A silicon wire of initial radius 25 nm oxidises at 1100 K. The oxide needs more room than the silicon it replaces, so the shell must flow outward, and the stress of that flow presses on the core and slows the reaction. The curves come from a continuum model with round, unfitted parameters. They show the core radius $a_s$ at which the interface moves at one tenth of the speed it would have without stress, for the same core and shell radii. Cover both legends before you look.

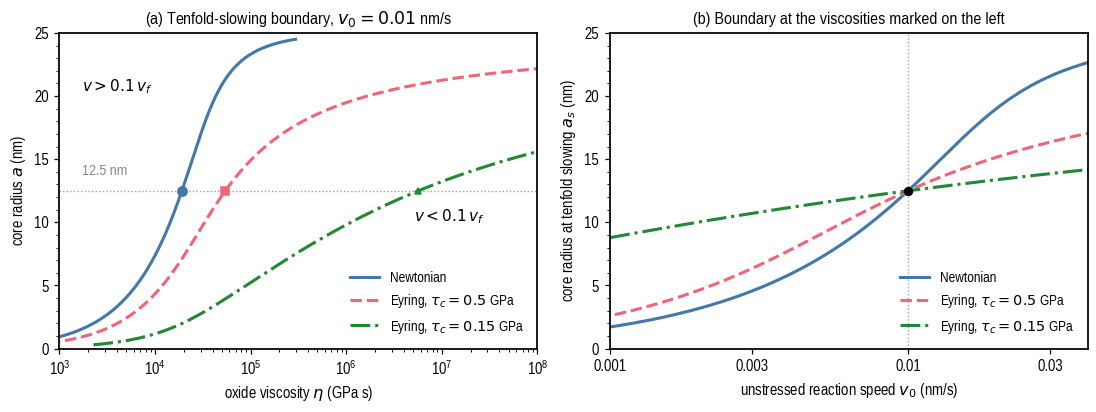

**Task**

One oxide has a constant viscosity. The other two thin under shear, one mildly and one strongly.

1. Using only the shapes in panel (b), decide which curve is which.
2. A wire has shown $a_s=12.5$ nm at $v_0=0.01$ nm/s, where $v_0$ is the unstressed reaction speed. Plan a second run that separates constant viscosity from mild thinning.

**Line of reasoning**

*Naming the curves.* Read each curve at $v_0=0.001$ and at 0.003 nm/s, and take the ratio of the two radii.

Tenfold slowing requires a nearly fixed pressure on the core, about 2.5 GPa. With constant viscosity $\eta$, a small core in a thick shell feels $P\propto\eta v/a$, where $v$ is the interface speed and $a$ the core radius. Three times the speed then gives the same pressure at about three times the radius. The curve whose ratio comes closest to three is the solid one: constant viscosity.

In a strongly thinning oxide, stress grows only with the logarithm of the flow rate. Take the black point, where the outer oxide radius is $b=34.5$ nm, and cut the speed threefold at fixed geometry. For a stress scale $\tau_c=0.15$ GPa the pressure falls by

$$2\tau_c\ln\frac ba\,\ln3=2(0.15)(1.015)(1.10)\approx0.33\ \text{GPa},$$

only 13% of what is needed. With constant viscosity it would fall by 67%. A slightly smaller core, with its thicker shell, makes up the small loss, so strong thinning gives the flattest curve, the dash-dotted one. The dashed curve is the mild case. Uncover the legends to check.

*Why one radius is not enough.* All three curves in (b) pass through the black point because each oxide was given the viscosity that puts it there. Those viscosities are the three markers in (a). Drop from the circle and the square to the axis: a constant viscosity, or mild thinning with nearly three times that viscosity, explains the first run equally well. Only a change of speed tests the flow law.

*Which way to change the speed.* Compare the vertical gap between the solid and dashed curves at 0.003 and at 0.03 nm/s. Both are threefold steps, but the gap on the fast side is about three times as wide. The faster run is the better test, and constant viscosity predicts the *larger* core there. To tell mild from strong thinning, you would go the other way: the dashed and dash-dotted curves separate more on the slow side.

**The plan**

- Raise $v_0$ to 0.03 nm/s through the oxidant concentration, keeping the temperature at 1100 K. Heating would also change the viscosity and the balance between diffusion and reaction.
- Oxidise a flat wafer in the same gas. In this model, flat oxide causes no stress slowing, so the wafer supplies $v_0$ and the diffusion correction for the unstressed reference speed.
- Stop identical wires at different times and measure their cross-sections. The slope of core radius against time gives the actual speed; $a_s$ is where it reaches one tenth of the reference.
- Before the run, recalculate both predictions with an oxide that can also respond elastically. The model here is purely viscous, which is least reliable for young, thin shells, and the fast run reaches its tenfold slowing with just such a shell if the viscosity is constant.

If the recalculated gap is still wider than the uncertainty in $a_s$, the fast run can decide between the two explanations. If it is not, use the slow run, where the shell is older and thicker, and measure the radius more finely: there the two predictions lie less than 2 nm apart.